Boltzmann sampling by sequentially updated probabilistic bits

A probabilistic bit, or p-bit, is a cell whose binary output is redrawn at random, with a mean set by its input. If each mean is the tanh of an input linear in the outputs, a network of such cells, coupled symmetrically without self-coupling and redrawn one at a time, visits its configurations in the long run with Boltzmann probabilities. The derivation below starts from a model magnetic tunnel junction, proves this result, and applies it to a max-cut problem on five nodes.

1. From a junction to a p-bit

Take a junction whose free layer has two states, s = +1 and s = −1. Assume that it jumps between them as a Markov process, with Arrhenius rates whose barriers vary linearly with the current I through the junction. With positive current defined as the direction that favours s = +1, the rates of jumping into +1 and into −1 are

r₊ = ν exp[−Δ(1 − I/Ic)],   r₋ = ν exp[−Δ(1 + I/Ic)].   (1)

Here ν is the attempt rate, Δ is the zero-current barrier in units of the thermal energy, and Ic is the current at which one barrier vanishes. The model is used for |I| < Ic. With r₀ = ν exp(−Δ) and u = ΔI/Ic, the rates become r₊ = r₀ exp(u) and r₋ = r₀ exp(−u).

The probability p of the state +1 gains by jumps from −1 and loses by jumps to −1, so dp/dt = r₊(1 − p) − r₋p. At constant current the solution is

p(t) = p∞ + [p(0) − p∞] exp(−Γt),   (2)

with Γ = r₊ + r₋ = 2r₀ cosh u and

p∞ = r₊/Γ = exp(u)/(2 cosh u) = (1 + tanh u)/2.

The mean of s therefore relaxes to 2p∞ − 1 = tanh u.

A cell consists of one junction and a latch. To update the cell, hold the current for a time τ, read the junction, and store the result in the latch, which keeps it until the next update. Assume that the read is instantaneous and free of error, and that different junctions have independent noise. Since Γ ≥ 2r₀ and |p(0) − p∞| ≤ 1, equation (2) gives

|p(τ) − p∞| ≤ ε,   ε = exp(−2r₀τ),   (3)

whatever state the junction started from. The ideal p-bit is the limit ε → 0, in which the stored value is a fresh draw with mean tanh u. Steps 1 to 5 below treat ideal p-bits, and Step 6 restores a finite τ.

2. The network and the claim

Let N cells hold the latched values mᵢ = ±1. The list m = (m₁, …, mN) is a configuration, and there are 2ᴺ of them. Define the dimensionless local field of bit i as

Fᵢ(m) = Σⱼ Jᵢⱼmⱼ + hᵢ,   (4)

with couplings Jᵢⱼ and biases hᵢ. During its update, cell i is driven with the current I₀Fᵢ, where I₀ > 0 is the current per unit of field. Then u = bFᵢ, with the dimensionless gain b = ΔI₀/Ic.

The premises are these.

P1. The gain b > 0, the couplings and the biases are real, finite and constant in time.

P2. The couplings are symmetric: Jᵢⱼ = Jⱼᵢ.

P3. No bit feeds back on itself: Jᵢᵢ = 0.

P4. An update of bit i replaces mᵢ by a random value ±1 with mean tanh(bFᵢ). Given the present configuration, the draw is independent of the past. The other bits keep their values.

P5. The bits are updated one at a time, in the order 1, 2, …, N, and each field is computed from the latest values of all bits. One pass through the N bits is called a sweep.

The mean of a variable with the two values ±1 fixes both of its probabilities. By P4, the new value of bit i is therefore s with probability

wᵢ(s | m) = [1 + s tanh(bFᵢ)]/2 = exp(bsFᵢ)/[2 cosh(bFᵢ)].   (5)

Define the dimensionless energy

E(m) = −Σ(i<j) Jᵢⱼmᵢmⱼ − Σᵢ hᵢmᵢ,   (6)

in which each pair is counted once, and the Boltzmann law

π(m) = exp[−bE(m)]/Z,   Z = Σₘ exp[−bE(m)].   (7)

The claim is that under P1 to P5 the law π is stationary, that no other law is stationary, and that the network approaches π from every initial state. The energy E is a cost function programmed through J and h. The gain b plays the part of an inverse temperature, and it is set electrically through I₀.

3. Derivation

Step 1. Separate one bit from the energy.

Choose a bit k. The terms of (6) that contain mₖ are

−mₖ [ Σ(j>k) Jₖⱼmⱼ + Σ(j<k) Jⱼₖmⱼ + hₖ ].

By P2, Jⱼₖ in the second sum may be replaced by Jₖⱼ, and the two sums merge into one over all j ≠ k. By P3, the missing term j = k is zero and may be included. The bracket is then the local field (4), so

E(m) = −mₖFₖ + Rₖ,   (8)

where Rₖ collects the remaining terms. Neither Rₖ nor Fₖ depends on mₖ. Changing mₖ from −1 to +1 thus changes the energy by −2Fₖ: the input of a cell measures the energy difference between its two states.

Step 2. Identify the update with a conditional probability.

Hold all bits other than k fixed. By (7) and (8), the two configurations with mₖ = s = ±1 have probabilities exp(−bRₖ) exp(bsFₖ)/Z. The conditional probability of s is one of these divided by their sum. The common factor exp(−bRₖ)/Z cancels, leaving

π(mₖ = s | other bits) = exp(bsFₖ)/[exp(bFₖ) + exp(−bFₖ)].   (9)

This equals (5). An update therefore draws the bit from its conditional Boltzmann law, and the cell does so without any knowledge of Z.

Step 3. Show that one update preserves π.

Let Kₖ(m, m′) be the probability that an update of bit k takes m to m′. It equals wₖ(m′ₖ | m) if m and m′ agree in all bits other than k, and it is zero otherwise. Each row of this 2ᴺ × 2ᴺ matrix sums to 1. Write a probability law q over the configurations as a row vector; the update then turns q into qKₖ.

If m and m′ agree in all bits other than k, they share the same Fₖ and Rₖ. Equations (5), (7) and (8) then give

π(m) Kₖ(m, m′) = exp(−bRₖ) exp[b(mₖ + m′ₖ)Fₖ]/[2Z cosh(bFₖ)].

The right side is unchanged when m and m′ are exchanged. For any other pair, the transition probability vanishes in both directions. Hence, for all pairs,

π(m) Kₖ(m, m′) = π(m′) Kₖ(m′, m).   (10)

This is detailed balance: the probability flow from m to m′ equals the flow back. Now sum (10) over m. The left side becomes the component m′ of πKₖ. The right side becomes π(m′) times a row sum, which is 1. So πKₖ = π.

Step 4. Chain the updates into a sweep.

By P5, each update acts on the configuration left by the one before. By P4, it depends on nothing earlier. The transition matrix of a sweep is therefore the product S = K₁K₂…KN, and by P1 it is the same in every sweep. Applying Step 3 to one factor after another gives

πS = (πK₁)K₂…KN = πK₂…KN = … = π.   (11)

The Boltzmann law is stationary. The argument holds for any fixed order of the bits, and it shows that a network which has the law π keeps it between the updates within a sweep as well.

The sweep as a whole need not obey detailed balance. Take two bits with J₁₂ = J₂₁ = J and no biases, and put c = (1 + tanh bJ)/2. By (5), an updated bit agrees with its partner with probability c, and by (7), π(+,+) = c/2 and π(−,+) = (1 − c)/2. A sweep from (+,+) to (−,+) needs two disagreeing draws, so its flow is c(1 − c)²/2. The return needs two agreeing draws, so its flow is (1 − c)c²/2. The flows differ for J ≠ 0, while (11) still holds.

Step 5. Prove convergence and uniqueness.

Each bit is redrawn once per sweep. A single path thus leads from any m to any m′: at its turn, bit k takes the value m′ₖ. The entry S(m, m′) is the product of the N probabilities (5) along that path.

The field obeys |Fₖ| ≤ Lₖ, where Lₖ = Σⱼ |Jₖⱼ| + |hₖ|. Equation (5) can be written as wₖ = 1/[1 + exp(−2bsFₖ)], which is at least 1/[1 + exp(2bLₖ)]. Therefore

S(m, m′) ≥ η,   η = Πₖ 1/[1 + exp(2bLₖ)].   (12)

By P1, η is positive. Each factor is at most 1/2, so the number a = 2ᴺη satisfies 0 < a ≤ 1.

Subtract η from every entry of S and call the result B. Its entries are non-negative, and each of its rows sums to 1 − a. For any law q, let v = q − π. The components of v sum to zero, so the constant η contributes nothing to vS, and vS = vB. By (11), vS is also qS − π. The triangle inequality then gives

Σₘ′ |(qS − π)(m′)| ≤ Σₘ |v(m)| Σₘ′ B(m, m′) = (1 − a) Σₘ |v(m)|.

Measure the distance of a law from π by d = ½ Σₘ |q(m) − π(m)|. This total variation distance is the largest difference between the probabilities that the two laws assign to any set of configurations. Each sweep multiplies it by at most 1 − a, so after n sweeps

dₙ ≤ (1 − a)ⁿ d₀.   (13)

The distance tends to zero from every start. If q is itself stationary, then d₁ = d₀, and (13) forces d₀ = 0, that is, q = π. This completes the proof of the claim.

All entries of S are positive, so the ergodic theorem for finite irreducible Markov chains also applies. With probability 1, the fraction of sweeps that end in m during a single run tends to π(m) as the run lengthens.

Step 6. Restore the finite hold time.

By (3), whatever has happened before, the probability that a junction cell stores +1 differs from the ideal value by at most ε. Compare the junction network with an ideal one that starts in the same configuration. Represent each update in both networks by the same uniform random number between 0 and 1, with the bit set to +1 when that number lies below the respective probability. As long as the two networks agree, the next update separates them with probability at most ε.

A run of n sweeps has nN updates, so the networks differ at its end with probability at most nNε. The probability of any set of configurations then differs between them by at most nNε, and the junction network obeys

dₙ ≤ (1 − a)ⁿ d₀ + nNε.   (14)

The second term falls exponentially with the hold time τ.

4. Why the premises are needed

Symmetry. Take two unbiased bits with J₁₂ ≠ J₂₁. Just after bit 1 is redrawn, its mean for a given m₂ is tanh(bJ₁₂m₂) = m₂ tanh(bJ₁₂). Writing ⟨ ⟩ for an average, we have ⟨m₁m₂⟩ = tanh(bJ₁₂) at that moment. Just after bit 2 is redrawn, the same argument gives ⟨m₁m₂⟩ = tanh(bJ₂₁). The correlation alternates between two values, so no law is preserved by both updates.

No self-coupling. Take a single bit with bias h and J₁₁ = g, so that its field is gm + h. In the stationary state, the flows between its two values balance. The ratio of the probabilities of +1 and −1 is then

w(+1 | −1)/w(−1 | +1) = exp(2bh) cosh[b(h + g)]/cosh[b(h − g)].

The Boltzmann ratio is exp(2bh), and the two differ when gh ≠ 0. Adding a term proportional to gm² to the energy cannot repair this, because m² = 1 makes that term a constant.

Up-to-date inputs. Keep P1 to P3, but redraw all bits at once, independently, from the fields of the old configuration. The transition probability is

T(m, m′) = Πᵢ exp[bm′ᵢFᵢ(m)]/[2 cosh(bFᵢ(m))].

Consider the law

ρ(m) ∝ exp(b Σᵢ hᵢmᵢ) Πᵢ cosh(bFᵢ(m)).   (15)

In the product ρ(m)T(m, m′) the cosh factors cancel, leaving a constant times

exp[b Σᵢ hᵢ(mᵢ + m′ᵢ) + b Σᵢ Σⱼ Jᵢⱼm′ᵢmⱼ].

By P2 this is symmetric in m and m′, so ρ is stationary by the argument of Step 3. All entries of T are positive, so the argument of Step 5 makes ρ the limit from every start. For two unbiased bits with coupling J, equation (15) gives all four configurations the same weight, and ⟨m₁m₂⟩ = 0. The Boltzmann law gives ⟨m₁m₂⟩ = tanh(bJ). Simultaneous updating thus samples a different law.

5. Encoding max-cut

The max-cut problem asks for a division of the nodes of a graph into two groups such that as many edges as possible join different groups. Assign one cell to each node, and let the sign of mᵢ name its group. The quantity (1 − mᵢmⱼ)/2 is 1 for a cut edge and 0 for an uncut one. For a graph with M edges, the size of the cut is

C(m) = Σ(edges) (1 − mᵢmⱼ)/2.

Set Jᵢⱼ = Jⱼᵢ = −1 on the edges, and set all other couplings and all biases to zero. This choice satisfies P2 and P3. Equations (6) and (7) become

E = Σ(edges) mᵢmⱼ = M − 2C,   π(m) ∝ exp[2bC(m)].   (16)

Each additional cut edge multiplies the probability of a configuration by exp(2b).

Let Ω configurations reach the largest cut C*, and let P* be their total probability. Every other configuration has a cut of at most C* − 1, so together these have a weight of at most (2ᴺ − Ω) exp[2b(C* − 1)]. The sum of all weights is at least Ω exp(2bC*). Dividing gives

1 − P* ≤ [(2ᴺ − Ω)/Ω] exp(−2b).

For ideal p-bits, P* therefore tends to 1 as the gain grows. In the junction model, the condition |I| < Ic restricts the gain to bLₖ < Δ for every k, where Lₖ is now the number of edges at node k.

6. Numerical illustration: five junction cells

Take a ring of five nodes with the edges 1–2, 2–3, 3–4, 4–5 and 5–1, and add the chord 2–5. Then N = 5 and M = 6, and the fields are

F₁ = −(m₂ + m₅),
F₂ = −(m₁ + m₃ + m₅),
F₃ = −(m₂ + m₄),
F₄ = −(m₃ + m₅),
F₅ = −(m₁ + m₂ + m₄).

The junctions have the assumed parameters Δ = 6, ν = 1 ns⁻¹ and Ic = 60 µA, so the results below are those of this model. Operate them with I₀ = 10 µA and τ = 3 µs. The gain is b = 1. The largest drive current is 3I₀ = 30 µA, which is below Ic. The zero-current jump rate is r₀ = 2.48 µs⁻¹, and (3) gives ε = 3.5 × 10⁻⁷.

To count the cuts, note that nodes 2 and 5 are joined by three routes: the chord, the two-edge path through node 1, and the three-edge path through nodes 3 and 4. A route has an odd number of cut edges if m₂ ≠ m₅, and an even number if m₂ = m₅. Give each cut edge the factor x = exp(2b).

For m₂ ≠ m₅, the three routes contribute x, 2x and 3x + x³. For m₂ = m₅, they contribute 1, 1 + x² and 1 + 3x². Each case occurs for two values of the pair (m₂, m₅). The sum of the weights of all 32 configurations is therefore

G = 2·x·2x·(3x + x³) + 2(1 + x²)(1 + 3x²)
  = 2 + 8x² + 12x³ + 6x⁴ + 4x⁵.   (17)

The coefficient of each power counts the configurations with that cut, and each term divided by G is the probability of that cut. With x = 7.39, the stationary law is:

Cut C    Configurations    Probability
0        2                 1.80 × 10⁻⁵
2        8                 0.00393
3        12                0.0435
4        6                 0.161
5        4                 0.792

The maximum cut is C* = 5. It is reached by the divisions {1, 2, 4} against {3, 5} and {2, 4} against {1, 3, 5}, each with two assignments of sign. Its probability is P* = 4x⁵/G = 0.792, compared with 1/8 for a uniform random guess. The mean cut is (x/G) dG/dx = 4.74.

To follow the approach to this law, start with all bits at +1, where the cut is zero. Cell 1 first sees F₁ = −2, is driven with −20 µA, and switches to −1 with probability (1 + tanh 2b)/2 = 0.982. Cell 2 then uses the new value of m₁, and so on. Building the five 32 × 32 matrices Kₖ from (5) and applying their product S repeatedly to the initial law gives, for ideal p-bits:

Sweeps    Probability of C = 5    Mean cut    ⟨m₂⟩
0         0                       0           1
1         0.4821                  3.999       −0.766
2         0.6730                  4.577       −0.272
4         0.7848                  4.731       −0.350
8         0.7918                  4.740       −0.219
16        0.7918                  4.740       −0.0753
32        0.7918                  4.740       −0.00887
64        0.7918                  4.740       −1.23 × 10⁻⁴
Limit     0.7918                  4.740       0

The limit of ⟨m₂⟩ is zero because reversing all bits leaves the energy (16) unchanged. After 16 sweeps, the probability of a maximum cut differs from its limit by 9.3 × 10⁻¹², whereas ⟨m₂⟩ is still −0.0753. The network thus retains a memory of its starting signs after the probability of a maximum cut has settled, so that probability alone does not establish convergence of the whole law.

A run of 64 sweeps takes a total hold time of 960 µs. By Step 6, the finite hold time changes the probability of any outcome of that run by at most nNε = 1.1 × 10⁻⁴.

Finally, let the same five cells be updated simultaneously at the same gain. The weight (15) is then the product of the five factors cosh(bFᵢ). The two configurations with all bits equal make every |Fᵢ| as large as it can be, so they carry the largest weight although they cut no edge. Normalising (15) over the 32 configurations gives them a combined probability of 0.814. The maximum cuts receive 0.0663, which is less than the 1/8 of a random guess, against 0.792 when the cells are updated in turn.

The plot below extends this comparison for ideal p-bits on the same graph to gains up to the limit Δ/3 = 2.0 of the junction model, with the operating point b = 1 marked. With sequential updates, the stationary probability of a maximum cut rises from 1/8 towards 1. With simultaneous updates, it rises only slightly above 1/8 and then falls towards zero, as the two configurations that cut no edge take over the law (15).

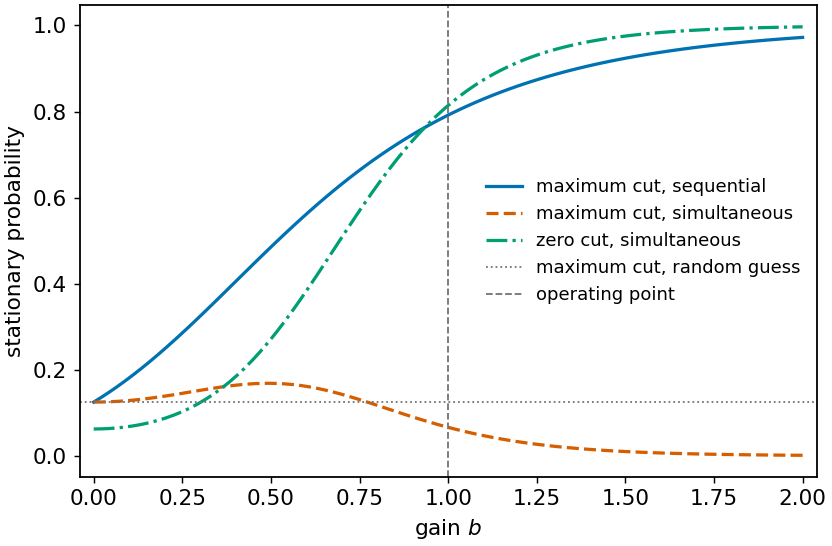

